SLIP FLOW IN A NARROW INJECTOR HOLE: A WRONG ATTEMPT AND ITS CORRECTION

The attempt in section 2 is wrong. It carries the first-order slip law into free-molecular flow and uses that limit to fix the slip coefficient.

1. Setting and premises

H₂ at T = 300 K flows through a circular hole of diameter 2a = 1 mm and length L = 20 mm. The end pressures have mean p = 200 Pa and difference Δp = 20 Pa. The molecular mass is m = 2.016 amu.

The gas is modelled as ideal, with an assumed viscosity μ = 9.0 × 10⁻⁶ Pa s, independent of pressure. The wall re-emits a fraction σ of the incident molecules diffusely and reflects the rest specularly; σ = 1 is assumed. All numerical results belong to this model.

The flow is steady and isothermal. The tube is long (L ≫ a), and inertia and end effects are left out. At small Knudsen number the wall is treated in Maxwell's model: arriving molecules have the velocity distribution of the sheared bulk gas, to first order in flow speed and shear.

Notation: z is the axial and r the radial coordinate, P(z) the local pressure, G = −dP/dz, u(r) the axial velocity, Q the local volume flow and k Boltzmann's constant. The density is ρ = Pm/(kT), and the mean molecular speed is v̄ = √(8kT/(πm)).

The mean free path λ is defined by μ = ρv̄λ/2, so that

Pλ = πμv̄/4, independent of pressure.   (1)

The Knudsen number is Kn = λ/a, based on the radius, with λ taken at the mean pressure. Here v̄ = 1780 m/s, λ = 0.0627 mm and Kn = 0.125.

The conductance is C = PQ/Δp. Without slip, Poiseuille's law gives

C_P = πa⁴p/(8μL).   (2)

For a long tube with σ = 1 and no collisions between molecules, Knudsen's law gives

C_K = 2πa³v̄/(3L).   (3)

For this hole C_P = 27.3 cm³/s and C_K = 23.2 cm³/s.

2. The attempt (wrong)

Line 1. Slip adds a term of first order in Kn, with a constant A still to be found:

C = C_P(1 + A·Kn).

Line 2. Let p → 0. Then C_P vanishes, but by (1) the product C_P·Kn stays constant. The free-molecular conductance is therefore

C₀ = Aπ²a³v̄/(32L).

Line 3. Set C₀ equal to C_K:

A = 64/(3π) = 6.79.

Line 4. At 200 Pa the Poiseuille flow is then multiplied by 1.85, and

C = 50.5 cm³/s.   (wrong)

3. The symptom: momentum does not balance at the wall

Test the answer at small Kn, where line 1 is meant to hold. The axial Navier–Stokes equation is

(μ/r) d/dr (r du/dr) = −G.

Its solution that is regular on the axis, with slip velocity u_s at r = a, is

u(r) = G(a² − r²)/(4μ) + u_s.   (4)

Integration over the cross-section gives

Q = πa⁴G/(8μ) + πa²u_s.   (5)

The wall stress is τ = μ|du/dr| = Ga/2, whatever u_s may be. This is the force balance on a slice of gas: 2πaτ = πa²G.

Now count the axial momentum that molecules bring to unit wall area in unit time. The incident mass flux is ρv̄/4, so the drift contributes ρv̄u_s/4. The shear part of the distribution is proportional to the product of the axial and radial molecular velocities. Molecules moving towards and away from the wall thus carry equal shares of the stress, and the arriving ones contribute τ/2. The total is

M = ρv̄u_s/4 + τ/2.   (6)

Diffusely emitted molecules leave with zero mean axial momentum. For σ = 1 the wall therefore keeps all of M, and steady flow requires M = τ.

Line 1 makes the second term of (5) equal to Aλ/a times the first. This means u_s = (A/4)λ|du/dr|. Insert it in (6) and use μ = ρv̄λ/2:

M/τ = A/8 + 1/2.

With the A of line 3,

M/τ = 8/(3π) + 1/2 = 1.35.

The wall would remove 35 % more momentum than the pressure gradient supplies. The mismatch is independent of Kn, so it persists as Kn → 0.

4. The faulty line

Line 2 is at fault. Line 1 is an expansion about Kn = 0, whereas p → 0 sends Kn to infinity. Equations (4) and (6) presuppose a bulk gas in which collisions transfer momentum over distances short compared with a. That premise is lost when λ exceeds a.

The derivation of (3) shows what sets the flow instead. Without collisions, a molecule crossing a section at polar angle θ to the axis and azimuth φ comes straight from the wall. If it has covered a transverse distance s, it started s cot θ upstream.

In a long tube, take the wall to emit a Maxwellian whose number density n(z) is linear in z. That direction then carries an excess density −(dn/dz)s cot θ. Multiply by the axial velocity v̄ cos θ and average with weight sin θ dθ dφ/(4π). The local number flux is

−(v̄/8)(dn/dz) ∫ s dφ.

For each φ, the integral of s over the cross-section is 8a³/3. The total number flow is therefore −(2π/3)a³v̄ dn/dz, which with P = nkT gives (3). The chords of the tube determine this coefficient; neither μ nor λ enters.

Nor does a limit at large Kn fix a slope at small Kn. The function

f(x) = 1 + 4x + (B − 4)x²/(1 + x)

has slope 4 at x = 0, while f(x)/x → B as x → ∞, for any B. Line 3 equates two independent coefficients.

5. The mended derivation

Fix the slip at the wall, at small Kn. Specularly reflected molecules keep their axial momentum, so the wall takes up σM. Steady flow requires

τ = σ(ρv̄u_s/4 + τ/2).

Solve for u_s, using τ = μ|du/dr| and μ = ρv̄λ/2:

u_s = bλ|du/dr|, with b = (2 − σ)/σ.   (7)

By (4) the gradient at the wall has magnitude Ga/(2μ), so u_s = bλGa/(2μ). Equation (5) becomes

Q = [πa⁴G/(8μ)](1 + 4bλ/a).

Multiply by P. Mass conservation makes PQ constant along the tube, and Pλ is constant by (1). In the integral over the length, ∫P dP between the end pressures equals pΔp. Hence

C = C_P{1 + 4[(2 − σ)/σ]λ/a},   (8)

with λ at the mean pressure. For σ = 1 this gives A = 4, and section 3 then yields M/τ = 1, as required.

Equation (8) holds to first order in Kn under the premises of section 1. For this hole Kn = 0.125 and a/L = 0.025. At the mean pressure, (8) gives a mean flow speed U = 5.2 m/s, so U/v̄ = 0.0029 and the Reynolds number is 2aρU/μ = 0.094.

6. Size of the error

At 200 Pa and σ = 1:

No slip: factor 1, C = 27.3 cm³/s.
Mended, equation (8): factor 1.50, C = 41.0 cm³/s.
Wrong attempt: factor 1.85, C = 50.5 cm³/s.

The attempt multiplies the slip term by 16/(3π) = 1.70. Relative to (8), its conductance is too high by

[64/(3π) − 4]Kn/(1 + 4Kn) = 23 %.

For a prescribed throughput PQ at this mean pressure, it predicts a pressure drop that is 19 % too small.

The same extrapolation also fails in the opposite direction. Keep the mended A = 4 and let p → 0 in (8). The result is π²a³v̄/(8L) = (3π/16)C_K. For this hole that is 13.7 cm³/s, which is 41 % below the free-molecular conductance of 23.2 cm³/s given by (3).

The plot below shows the conductance of this hole against the mean pressure at T = 300 K and σ = 1, with both slip formulas continued below 25 Pa, where λ exceeds a and their premise is lost. Both run parallel to the no-slip line: the attempt meets C_K at p → 0 by construction, while (8) ends below it, at (3π/16)C_K. The attempt's excess of 9.5 cm³/s over (8) is the same at every pressure, so it remains at high pressure, where Kn is small and (8) holds.

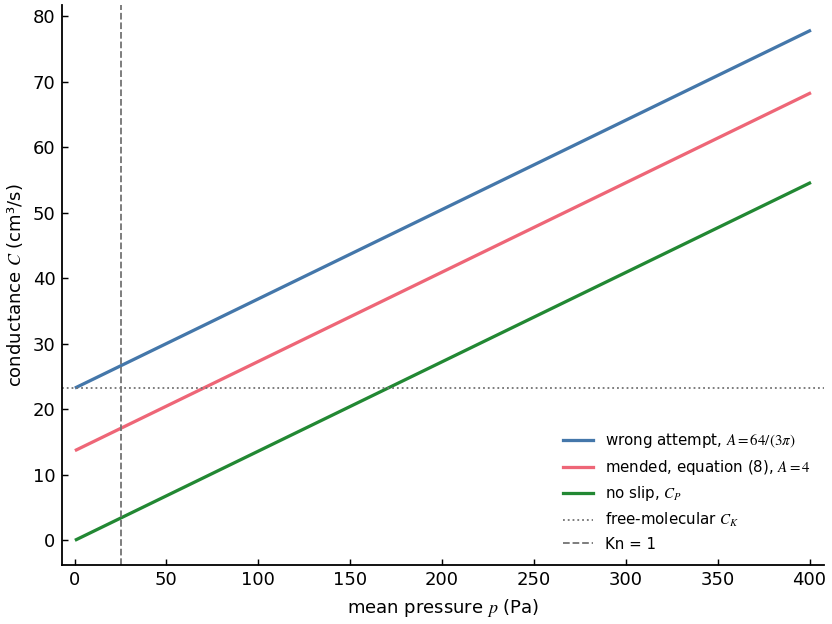

